Dear colleague,

The overlap of two Slater orbitals with a common exponent, with $n=l+1$ and with angular momentum $\lambda=l$ about the bond, is an exponential times a single polynomial. I derive it for you in a chain of problems, each with its solution, and the last two apply it to the $2p\pi$ orbitals of a model of B₂.

Put nuclei A and B on the $z$ axis at $z=-R/2$ and $z=+R/2$, and let $r_A$ and $r_B$ be the distances of the electron from them. Both atoms use parallel Cartesian axes, so they share the distance $\rho$ from the bond axis and the azimuth $\varphi$. A Slater orbital is a normalised function proportional to $r^{n-1}e^{-\zeta r}Y_{lm}$, where the exponent $\zeta>0$ is an inverse length, $Y_{lm}$ is a spherical harmonic and $\lambda=|m|$. Our premises are that both orbitals have the same $\zeta$ and the same $l$, that $n=l+1$, and that $\lambda=l$. This family consists of $1s\sigma$, $2p\pi$, $3d\delta$ and so on. The distance enters through the dimensionless variable

$$p=\zeta R .$$

## Problem 1. One orbital

*Write the orbital in terms of $\rho$, $\varphi$ and $r$, and normalise it.*

**Solution.** For $|m|=l$ the spherical harmonic is proportional to $e^{\pm il\varphi}$ times the $l$th power of the sine of the polar angle. That sine is $\rho/r$, and its denominator cancels the factor $r^{n-1}=r^l$. Choosing the same positive constant $C_l$ on both atoms fixes the phases:

$$\chi_A=C_l\,\rho^l e^{\pm il\varphi}e^{-\zeta r_A},\qquad \chi_B=C_l\,\rho^l e^{\pm il\varphi}e^{-\zeta r_B}. \tag{1}$$

These functions have no node off the axis, and the factor in front of the radial exponential is the same for both centres.

To normalise, let $u$ be the cosine of the polar angle, so that $\rho^2=r^2(1-u^2)$, and define

$$G_k=\int_{-1}^{1}(1-u^2)^k\,du ,\qquad k=0,1,2,\dots$$

The radial integral is $\int_0^\infty r^{2l+2}e^{-2\zeta r}dr=(2l+2)!/(2\zeta)^{2l+3}$ and the azimuth contributes $2\pi$. Unit norm therefore requires

$$2\pi C_l^2\,G_l=\frac{(2\zeta)^{2l+3}}{(2l+2)!}. \tag{2}$$

The $G_k$ follow from the identity

$$\frac{d}{du}\left[u(1-u^2)^{k+1}\right]=(2k+3)(1-u^2)^{k+1}-(2k+2)(1-u^2)^k .$$

The left side integrates to zero between $-1$ and $1$, which gives

$$G_{k+1}=\frac{2k+2}{2k+3}\,G_k,\qquad G_0=2. \tag{3}$$

For $l=1$ we obtain $G_1=4/3$ and $C_1^2=\zeta^5/2\pi$.

## Problem 2. Separating the two-centre integral

*Reduce $S_l=\int\chi_A^*\chi_B\,dV$ to products of one-dimensional integrals, for $R>0$.*

**Solution.** If the two orbitals have different $m$, the integral over $\varphi$ vanishes. If they have the same $m$, the phase factors cancel and that integral is $2\pi$. For $l\ge1$ you may replace $e^{\pm il\varphi}$ by the real forms $\sqrt2\cos l\varphi$ and $\sqrt2\sin l\varphi$. Two like forms again give $2\pi$ and two unlike forms give zero, so one calculation covers the real and the complex orbitals.

Introduce the prolate spheroidal coordinates

$$\xi=\frac{r_A+r_B}{R}\ge1,\qquad -1\le\eta=\frac{r_A-r_B}{R}\le1 .$$

Subtracting $r_B^2=\rho^2+(z-R/2)^2$ from $r_A^2=\rho^2+(z+R/2)^2$ gives $z$, and either equation then gives $\rho$:

$$z=\frac R2\,\xi\eta,\qquad \rho^2=\left(\frac R2\right)^2(\xi^2-1)(1-\eta^2).$$

The volume element is $\tfrac12\,d(\rho^2)\,dz\,d\varphi$. With the Jacobian of $(\rho^2,z)$ with respect to $(\xi,\eta)$ it becomes

$$dV=\left(\frac R2\right)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi .$$

Because the exponents are equal, the product of the two exponentials is $e^{-p\xi}$ and does not depend on $\eta$. Hence

$$S_l=2\pi C_l^2\left(\frac R2\right)^{2l+3}\int_1^\infty\! d\xi\int_{-1}^1\! d\eta\;(\xi^2-1)^l(1-\eta^2)^l(\xi^2-\eta^2)\,e^{-p\xi}.$$

Now write $\xi^2-\eta^2=(\xi^2-1)+(1-\eta^2)$. Each of the two terms raises one of the powers already present by one. With the definition

$$F_k(p)=\int_1^\infty(\xi^2-1)^k e^{-p\xi}\,d\xi ,$$

the double integral equals $F_{l+1}G_l+F_lG_{l+1}$. Equation (3) lets us take out the factor $G_l$, and equation (2) removes it together with $C_l^2$:

$$S_l=\frac{p^{2l+3}}{(2l+2)!}\left[F_{l+1}(p)+\frac{2l+2}{2l+3}\,F_l(p)\right]. \tag{4}$$

## Problem 3. The polynomial

*Evaluate $F_k(p)$ for $p>0$.*

**Solution.** Substitute $\xi=1+t$, so that $\xi^2-1=t(t+2)$, and expand $(t+2)^k$ by the binomial theorem. Each term is a factorial integral:

$$F_k=e^{-p}\sum_{j=0}^k\binom kj2^{k-j}\int_0^\infty t^{k+j}e^{-pt}dt=e^{-p}\sum_{j=0}^k\binom kj\frac{2^{k-j}\,(k+j)!}{p^{k+j+1}} .$$

Taking out the factor $2^kk!/p^{2k+1}$ leaves

$$F_k(p)=\frac{2^k\,k!}{p^{2k+1}}\,e^{-p}\,\theta_k(p), \tag{5}$$

where

$$\theta_k(p)=\sum_{j=0}^k\frac{(k+j)!}{2^j\,j!\,(k-j)!}\,p^{k-j}. \tag{6}$$

Equation (6) defines the reverse Bessel polynomial of degree $k$. Its coefficients are positive and its leading coefficient is 1. Its constant term, from $j=k$, is

$$\theta_k(0)=\frac{(2k)!}{2^k\,k!}=(2k-1)!!, \tag{7}$$

where the double factorial is the product of the odd numbers up to $2k-1$, with $(-1)!!=1$. The first two polynomials are $\theta_0=1$ and $\theta_1=p+1$.

## Problem 4. A recurrence

*Find a relation among three successive polynomials, which will let us merge the two terms of equation (4).*

**Solution.** Put $w=\xi^2-1$ and take $k\ge1$. Differentiating twice and using $\xi^2=w+1$ gives

$$\frac{d^2}{d\xi^2}\,w^{k+1}=2(k+1)(2k+1)\,w^k+4k(k+1)\,w^{k-1}.$$

Multiply by $e^{-p\xi}$ and integrate from 1 to infinity. On the left, integrate by parts twice. The boundary terms vanish, because $w^{k+1}$ and its first derivative are zero at $\xi=1$ and the exponential suppresses both at infinity. Thus

$$p^2F_{k+1}=2(k+1)(2k+1)\,F_k+4k(k+1)\,F_{k-1}.$$

When equation (5) is inserted, all three terms contain the factor $2^{k+1}(k+1)!\,e^{-p}/p^{2k+1}$. Dividing by it yields

$$\theta_{k+1}=(2k+1)\,\theta_k+p^2\,\theta_{k-1}. \tag{8}$$

Starting from $\theta_0$ and $\theta_1$, we find

$$\theta_2=p^2+3p+3,$$

$$\theta_3=p^3+6p^2+15p+15,$$

$$\theta_4=p^4+10p^3+45p^2+105p+105 .$$

## Problem 5. The closed overlap

*Combine these pieces, and write out the cases $l=0$, 1 and 2.*

**Solution.** Insert equation (5) into equation (4). In the second term, $(2l+2)\,2^l\,l!=2^{l+1}(l+1)!$, which is also the numerical factor of the first term. Therefore

$$S_l=\frac{2^{l+1}(l+1)!}{(2l+2)!}\;e^{-p}\;\frac{(2l+3)\,\theta_{l+1}+p^2\,\theta_l}{2l+3}.$$

By equation (7) the first fraction is $1/(2l+1)!!$. By equation (8) with $k=l+1$, the numerator of the last fraction is $\theta_{l+2}$. The result is

$$\boxed{\,S_l(p)=e^{-p}\,\frac{\theta_{l+2}(p)}{(2l+3)!!}=e^{-p}\,\frac{\theta_{l+2}(p)}{\theta_{l+2}(0)}\,} \tag{9}$$

The overlap is $e^{-p}$ times the reverse Bessel polynomial of degree $l+2$, normalised to 1 at the origin. We derived this for $R>0$. At $R=0$ the two orbitals coincide and their overlap is 1, which is also the value of equation (9). The formula thus holds for every $R\ge0$ and every $l$, under the premises of a common exponent, $n=l+1$, the same $m=\pm l$ or the same real form on both atoms, and the phases of equation (1).

| Pair | $l$ | $e^{p}S_l$ |
|---|---|---|
| $1s\sigma$ | 0 | $1+p+\frac13p^2$ |
| $2p\pi$ | 1 | $1+p+\frac25p^2+\frac1{15}p^3$ |
| $3d\delta$ | 2 | $1+p+\frac37p^2+\frac2{21}p^3+\frac1{105}p^4$ |

## Problem 6. Dependence on distance and on $l$

*Show that the overlap falls monotonically with distance. Find its sensitivity to $R$ and $\zeta$, its form at small $p$, and the order of the overlaps at fixed $p$.*

**Solution.** Differentiating $F_k$ under the integral sign brings down a factor $-\xi$. Since $\xi w^k$ is the derivative of $w^{k+1}/(2k+2)$, one integration by parts gives

$$\frac{dF_k}{dp}=-\frac{p}{2k+2}\,F_{k+1}.$$

Write $f_k=e^{-p}\theta_k$. By equation (5) this relation reads $p\,f_k'=(2k+1)f_k-f_{k+1}$, and equation (8) turns it into $f_k'=-p\,f_{k-1}$ for $k\ge1$. Consequently

$$\frac{dS_l}{dp}=-\frac{p\,e^{-p}\,\theta_{l+1}(p)}{(2l+3)!!}. \tag{10}$$

The right side is negative for $p>0$, and equation (9) tends to zero at large $p$. The overlap therefore falls from 1 towards 0 and takes each intermediate value once.

Since $R$ and $\zeta$ enter through their product, a small relative change in either has the same effect. I measure it by the sensitivity

$$\kappa_l=-\frac{d\ln S_l}{d\ln p}=\frac{p^2\,\theta_{l+1}(p)}{\theta_{l+2}(p)}, \tag{11}$$

so that, to first order, $\delta S_l/S_l=-\kappa_l\,(\delta R/R+\delta\zeta/\zeta)$.

At the origin $f_{l+1}$ equals $(2l+1)!!$ and has zero slope. Integrating equation (10) from zero then gives

$$S_l=1-\frac{p^2}{2(2l+3)}+O(p^4).$$

Finally, equation (8) with $k=l+2$ gives the difference between neighbouring members of the family:

$$S_{l+1}-S_l=\frac{p^2e^{-p}\,\theta_{l+1}(p)}{(2l+5)!!}.$$

This is positive for $p>0$. At equal $p$, the $3d\delta$ overlap exceeds the $2p\pi$ overlap, which exceeds the $1s\sigma$ overlap.

Compared over the range of $p$ in the figure, the three overlaps of equation (9) all leave 1 with zero slope and fall towards zero without crossing, and the fall comes later for larger $l$. The vertical line marks $p=$ 3.93, the value for the model of B₂ in Problem 8. There the $2p\pi$ overlap is 0.298, between 0.198 for $1s\sigma$ and 0.385 for $3d\delta$.

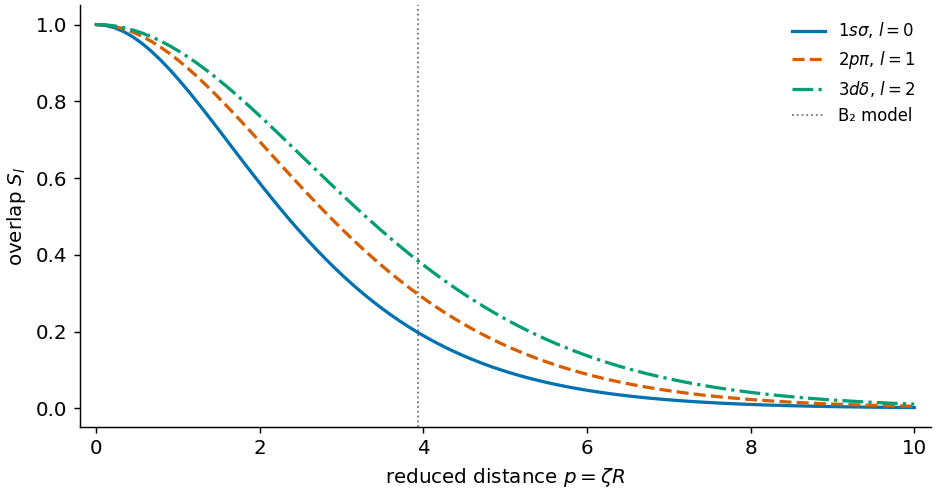

## Problem 7. From overlap to molecular orbitals

*For a homonuclear molecule with $R>0$, form the $\pi$ orbitals from one $2p_x$ function on each atom. Express their Mulliken overlap populations and the asymmetry of their energies through $S=S_1$.*

**Solution.** By Problem 1, the real functions are $\chi_A=(\zeta^5/\pi)^{1/2}\,x\,e^{-\zeta r_A}$ and its counterpart on B. Take a real, Hermitian, effective one-electron Hamiltonian $H$ with the symmetry of the molecule. Reflection in the plane $x=0$ prevents it from mixing the $2p_x$ with the $2p_y$ functions, and rotation about the bond makes the two pairs equivalent.

Let $\alpha$ be the common diagonal element of $H$ and $\beta=\langle\chi_A|H|\chi_B\rangle$. The secular equation $(\alpha-E)^2=(\beta-ES)^2$ has the solutions

$$\psi_\pm=\frac{\chi_A\pm\chi_B}{\sqrt{2(1\pm S)}},\qquad E_\pm=\frac{\alpha\pm\beta}{1\pm S}=\alpha\pm\frac{\beta-\alpha S}{1\pm S}. \tag{12}$$

Inversion through the midpoint reverses $x$ and exchanges $r_A$ with $r_B$, so it sends $\chi_A$ to $-\chi_B$. Hence $\psi_+$ is the odd orbital $\pi_u$ and $\psi_-$ is the even orbital $\pi_g$. I take $\beta-\alpha S<0$ as a premise, which makes $\pi_u$ the lower, bonding level. The rise of the upper level above $\alpha$, divided by the drop of the lower level below it, is

$$\frac{E_--\alpha}{\alpha-E_+}=\frac{1+S}{1-S}. \tag{13}$$

The matrix elements have cancelled, and the ratio exceeds 1 because $0<S<1$.

The density of one electron in either orbital is

$$\psi_\pm^2=\frac{\chi_A^2+\chi_B^2\pm2\chi_A\chi_B}{2(1\pm S)}.$$

In Mulliken's partition, the integral of each squared term is the net population of that atom, $1/[2(1\pm S)]$. The integral of the whole cross term is the overlap population,

$$q_+=\frac{S}{1+S},\qquad q_-=-\frac{S}{1-S}. \tag{14}$$

## Problem 8. The $2p\pi$ overlap in a model of B₂

*Model B₂ by two boron atoms at an assumed distance $R$ of 1.6 Å, with an assumed $2p$ exponent $\zeta$ of 1.3$/a_0$, where $a_0$ is the Bohr radius, 0.5292 Å. Find the overlap, its response to a change of distance, and the distance at which it is halved. All the numbers that follow belong to this model.*

**Solution.** The reduced distance is $p=$ 3.931. The terms of the $2p\pi$ polynomial are, in ascending order, 1, 3.931, 6.180 and 4.049, and their sum is 15.16. Multiplication by $e^{-p}=$ 0.01963 gives

$S=$ 0.298.

For $l=1$ the sensitivity (11) is

$$\kappa_1=\frac{p^2\,(p^2+3p+3)}{p^3+6p^2+15p+15}.$$

Shortening and stretching the bond by 0.2 Å at fixed exponent gives the following values.

| $R$ (Å) | $p$ | $S$ | $\kappa_1$ |
|---|---|---|---|
| 1.40 | 3.44 | 0.381 | 1.67 |
| 1.60 | 3.93 | 0.298 | 2.05 |
| 1.80 | 4.42 | 0.228 | 2.46 |

Suppose you attach an uncertainty of 0.02 Å to the distance in the middle row. To first order, the overlap then carries an uncertainty of 0.0076, or 2.6 per cent of its value.

By Problem 6, the equation $S_1(p)=S/2$ has a single root. It lies at $p=$ 5.16, so the overlap is halved when the bond is stretched to 2.10 Å.

The table carries over to another exponent if the distances are rescaled to keep $p$ fixed. A model of the process gas N₂ with an assumed exponent of 2.0$/a_0$, for example, has the overlap of the middle row at a distance of 1.04 Å.

## Problem 9. The $\pi$ bond of the B₂ model

*Assume that the $\pi$ system of the model is a single determinant with one electron in each of the two $\pi_u$ orbitals. Find the orbital coefficients, the level asymmetry and the populations. Then, with $R$ and $\zeta$ fixed, remove one electron or promote it to $\pi_g$.*

**Solution.** With $S=$ 0.298, equation (12) gives atomic coefficients of magnitude 0.621 in $\pi_u$ and 0.844 in $\pi_g$. By equation (13), the antibonding level rises 1.85 times as far above $\alpha$ as the bonding level falls below it.

The density of a determinant of orthonormal spin orbitals is the sum of their densities, so the populations of the two electrons add. Each atom has a net $\pi$ population of $1/(1+S)=$ 0.771, and equation (14) gives a total $\pi$ overlap population of

$2S/(1+S)=$ 0.459.

Assigning half of this to each atom restores a gross population of one $\pi$ electron per boron atom.

Removing one electron halves the overlap population, to 0.229. Promoting it to $\pi_g$ instead adds $q_-=$ −0.424 to that remainder, which leaves

$q_++q_-=-2S^2/(1-S^2)=$ −0.194.

For the promoted configuration, equation (12) also gives

$$E_++E_--2\alpha=-\frac{2S\,(\beta-\alpha S)}{1-S^2}>0 .$$

In this model of B₂, one bonding and one antibonding $\pi$ electron are therefore net antibonding, both by overlap population and by the sum of orbital energies measured from $2\alpha$. Two electrons in $\pi_u$ are bonding by both measures and place 0.459 of an electron in the overlap population.

With best regards,

Your colleague in theory